# Space-charge defocus and waist of a converging round beam

## Statement

A round electron beam of total current $I$ converges in a field-free drift space. At $z=0$ its edge radius is $R_0$ and its edge slope is $R'(0)=-\alpha$, with $\alpha>0$. Without space charge it would come to a point at $z=L=R_0/\alpha$. With space charge, under the premises below, the edge radius $R(z)$ obeys

$$R''=\frac{K}{R},\qquad K=\frac{eI}{2\pi\varepsilon_0 m\gamma^3v^3}.$$

The beam has a waist of radius

$$R_{\min}=R_0\,e^{-\frac12\alpha^2/K}.$$

For $K\ll\alpha^2$ the waist lies downstream of the geometric focus by

$$\delta=\frac{KL}{\alpha^2}$$

to first order in $K/\alpha^2$.

For an accelerating voltage $V$,

$$K=K_{\rm nr}\left(1+\frac{eV}{2mc^2}\right)^{-3/2},\qquad K_{\rm nr}=\frac{I}{4\pi\varepsilon_0\sqrt{2e/m}\;V^{3/2}},$$

so that $K\to K_{\rm nr}$ when $eV\ll mc^2$.

## Premises and conventions

Here $e>0$ is the elementary charge, $m$ the electron rest mass, $I>0$ the magnitude of the current, and a prime means $d/dz$. SI units are used.

1. All electrons have the same constant axial speed $v$, with $\gamma=(1-v^2/c^2)^{-1/2}$. Slopes are small, so the axial speed equals the total speed to first order in slope.
2. The charge is smeared into a continuous, axisymmetric distribution. In a multibeam column this replaces the separate beamlets by one disc carrying their total current. The resulting mean-field defocus is called global.
3. The radius varies slowly along $z$, so the transverse field at each $z$ is that of a long cylinder with the local radius.
4. At $z=0$ the current density is uniform, and a ray at radius $xR_0$, with $0\le x\le1$, has slope $-x\alpha$. There is no other spread of transverse velocity: the beam is laminar.
5. No external field and no neutralising charge acts in the drift space.

## Proof

### 1. The envelope equation

The charge per unit length is $I/v$ in magnitude. Gauss's law gives the electric field magnitude at the edge, and Ampère's law the magnetic one:

$$E=\frac{I}{2\pi\varepsilon_0vR},\qquad B=\frac{\mu_0I}{2\pi R}=\frac{v}{c^2}E .$$

The second form of $B$ uses $\mu_0\varepsilon_0=1/c^2$. The electric force on an edge electron points outward. The magnetic force points inward, because parallel currents attract. The net outward force is

$$F=e(E-vB)=eE\left(1-\frac{v^2}{c^2}\right)=\frac{eE}{\gamma^2}.$$

The transverse momentum is $\gamma m\,dR/dt=\gamma mvR'$. Since $\gamma$ and $v$ are constant and $d/dt=v\,d/dz$, its rate of change is $\gamma mv^2R''$. Equating this to $F$ gives

$$R''=\frac{eI}{2\pi\varepsilon_0m\gamma^3v^3}\,\frac1R=\frac KR .$$

**Uniformity is preserved.** In a uniform disc, a ray at radius $s$ encloses the current $Is^2/R^2$. Replacing $I$ by this current and $R$ by $s$ in the force gives $s''=Ks/R^2$. The trial solution $s=xR(z)$ satisfies this equation, since $xR''=Kx/R$, and it meets the initial conditions of premise 4. All radii therefore scale by the same factor, and the disc stays uniform.

### 2. The constant in terms of voltage

Put $w=eV/mc^2$. Energy conservation gives $\gamma=1+w$, hence

$$\gamma v=c\sqrt{\gamma^2-1}=c\sqrt{2w}\,\left(1+\frac w2\right)^{1/2}=\sqrt{\frac{2e}{m}\,V}\left(1+\frac w2\right)^{1/2}.$$

Cubing this and inserting it in $K$ gives the factor $(1+w/2)^{-3/2}$ times

$$\frac{eI}{2\pi\varepsilon_0m\,(2e/m)^{3/2}\,V^{3/2}}=\frac{I}{4\pi\varepsilon_0\sqrt{2e/m}\;V^{3/2}}=K_{\rm nr}.$$

### 3. The waist radius

Multiply $R''=K/R$ by $R'$. Both sides are then derivatives:

$$\frac{d}{dz}\left(\frac{R'^2}{2}\right)=\frac{d}{dz}\left(K\ln R\right).$$

Integration from $z=0$ yields

$$\tfrac12R'^2=\tfrac12\alpha^2-K\ln\frac{R_0}{R}.$$

The left side cannot be negative, so $R\ge R_0e^{-\frac12\alpha^2/K}$. While the beam converges, $R\le R_0$ and thus $R''\ge K/R_0>0$. The slope therefore rises from $-\alpha$ to zero within a finite distance. Where it vanishes, the first integral gives $R=R_{\min}=R_0e^{-\frac12\alpha^2/K}$, and $R''>0$ makes this a minimum.

### 4. The waist position

Use the convergence slope $q=-R'$ as the variable. It falls from $\alpha$ to $0$ between the start and the waist. The first integral and the envelope equation become

$$R=R_0\,e^{-\frac12(\alpha^2-q^2)/K},\qquad \frac{dq}{dz}=-\frac KR .$$

The distance to the waist is therefore

$$z_w=\int_0^\alpha\frac RK\,dq=\frac{R_0}{K}\int_0^\alpha e^{-\frac12(\alpha^2-q^2)/K}\,dq .$$

Define $\kappa=K/\alpha^2$ and substitute $q=\alpha(1-\kappa s)$. Then $\tfrac12(\alpha^2-q^2)/K=s-\kappa s^2/2$ and $|dq|=\alpha\kappa\,ds$. With $R_0=\alpha L$ the prefactor becomes $L$:

$$\frac{z_w}{L}=\int_0^{1/\kappa}e^{-s+\kappa s^2/2}\,ds .$$

### 5. The shift for small $\kappa$

On the integration range $\kappa s\le1$, so $y=\kappa s^2/2\le s/2$. For $y\ge0$, Taylor's theorem gives $0\le e^y-1-y\le\tfrac12y^2e^y$. Replacing $e^y$ by $1+y$ thus changes the integral by at most

$$\frac{\kappa^2}{8}\int_0^\infty s^4e^{-s/2}\,ds=4\cdot4!\,\kappa^2 .$$

Extending the upper limit of the simplified integral to infinity adds

$$\int_{1/\kappa}^{\infty}e^{-s}\left(1+\frac{\kappa s^2}{2}\right)ds=e^{-1/\kappa}\left(2+\kappa+\frac1{2\kappa}\right),$$

which vanishes faster than any power of $\kappa$ as $\kappa\to0$. What remains is

$$\int_0^\infty e^{-s}\left(1+\frac{\kappa s^2}{2}\right)ds=1+\kappa .$$

Hence $z_w=L\,[1+\kappa+O(\kappa^2)]$, and the shift is $\delta=\kappa L=KL/\alpha^2$ to first order. It is positive, hence downstream. At fixed $V$, $\alpha$ and $L$ it is proportional to the total current. ∎

The first-order shift $\kappa L$ lies below the full shift $z_w-L$ from the integral of step 4, and the gap widens as $\kappa$ grows. Both are plotted in units of $L$ against $\kappa$, the only parameter on which they then depend.

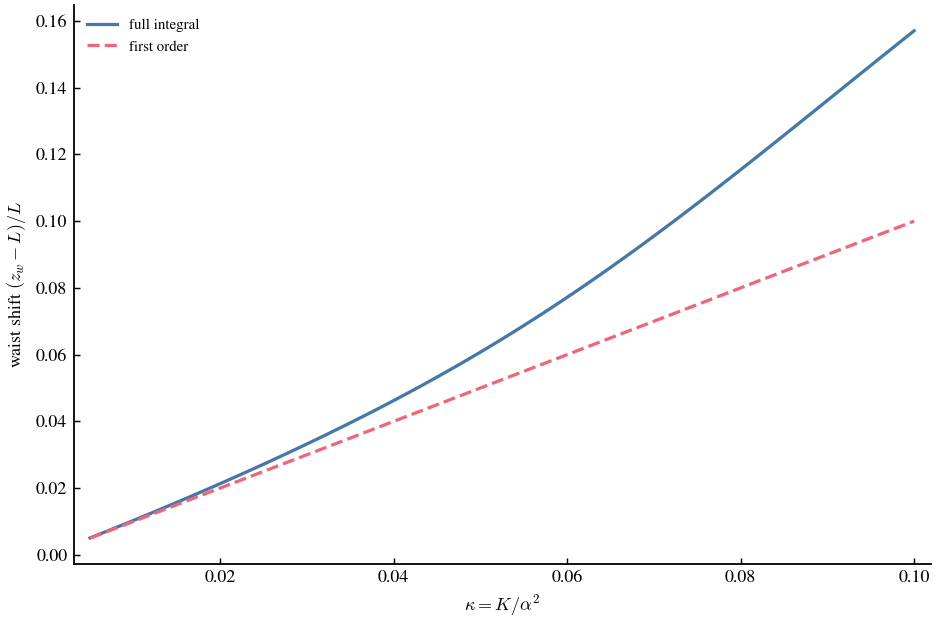

### 6. Where the shift builds up

Let $x$ now be a fixed fraction between 0 and 1. From the first integral, the beam edge reaches the radius $xR_0$ at

$$z(x)=L\int_x^1\frac{dy}{\sqrt{1-2\kappa\ln(1/y)}}=L\left[(1-x)+\kappa\int_x^1\ln\frac1y\,dy+O(\kappa^2)\right].$$

Without space charge the distance would be $L(1-x)$. The displacement accumulated so far is, to first order,

$$\delta\left[1-x\left(1+\ln\frac1x\right)\right].$$

The fraction of $\delta$ still to come is $x(1+\ln(1/x))$. At $x=$ 0.01 this is 5.6 percent, so 94 percent of the shift has accumulated by the time the edge radius has fallen to this fraction of $R_0$.

## Numerical illustration: common crossover of a multibeam writer

All beamlets together carry 1 µA through the common crossover. The model column has an assumed beam voltage of 50 kV, an assumed edge convergence angle $\alpha$ of 1 mrad and an assumed converging length $L$ of 100 mm. The starting radius $R_0=\alpha L$ is 0.100 mm.

| Quantity | Value |
|---|---|
| $K_{\rm nr}$ | 1.36 × 10⁻⁹ |
| $K$, with the relativistic factor | 1.26 × 10⁻⁹ |
| $\kappa=K/\alpha^2$ | 0.00126 |
| Shift $\delta=KL/\alpha^2$ | 0.1262 mm |
| Shift from the integral of step 4 | 0.1266 mm |
| Waist exponent $\tfrac12\alpha^2/K$ | 396 |

The first-order shift agrees with the integral to within half a percent. The crossover of this model column moves downstream by 0.126 mm when the current is raised from zero to its full value.

The waist exponent makes $R_{\min}$ so small that premise 4 cannot hold there. A uniform disc of radius $R_{\min}$ has an rms width $R_{\min}/2$ in each transverse coordinate. The uncertainty relation then requires a transverse momentum spread of at least $\hbar/R_{\min}$. For the values above this exceeds $\gamma mv\alpha$, the largest transverse momentum in the incoming beam, whereas the laminar model has zero transverse momentum at its waist. The computed $R_{\min}$ is therefore not the radius of the crossover; it shows that global space charge alone does not set that radius in this model column.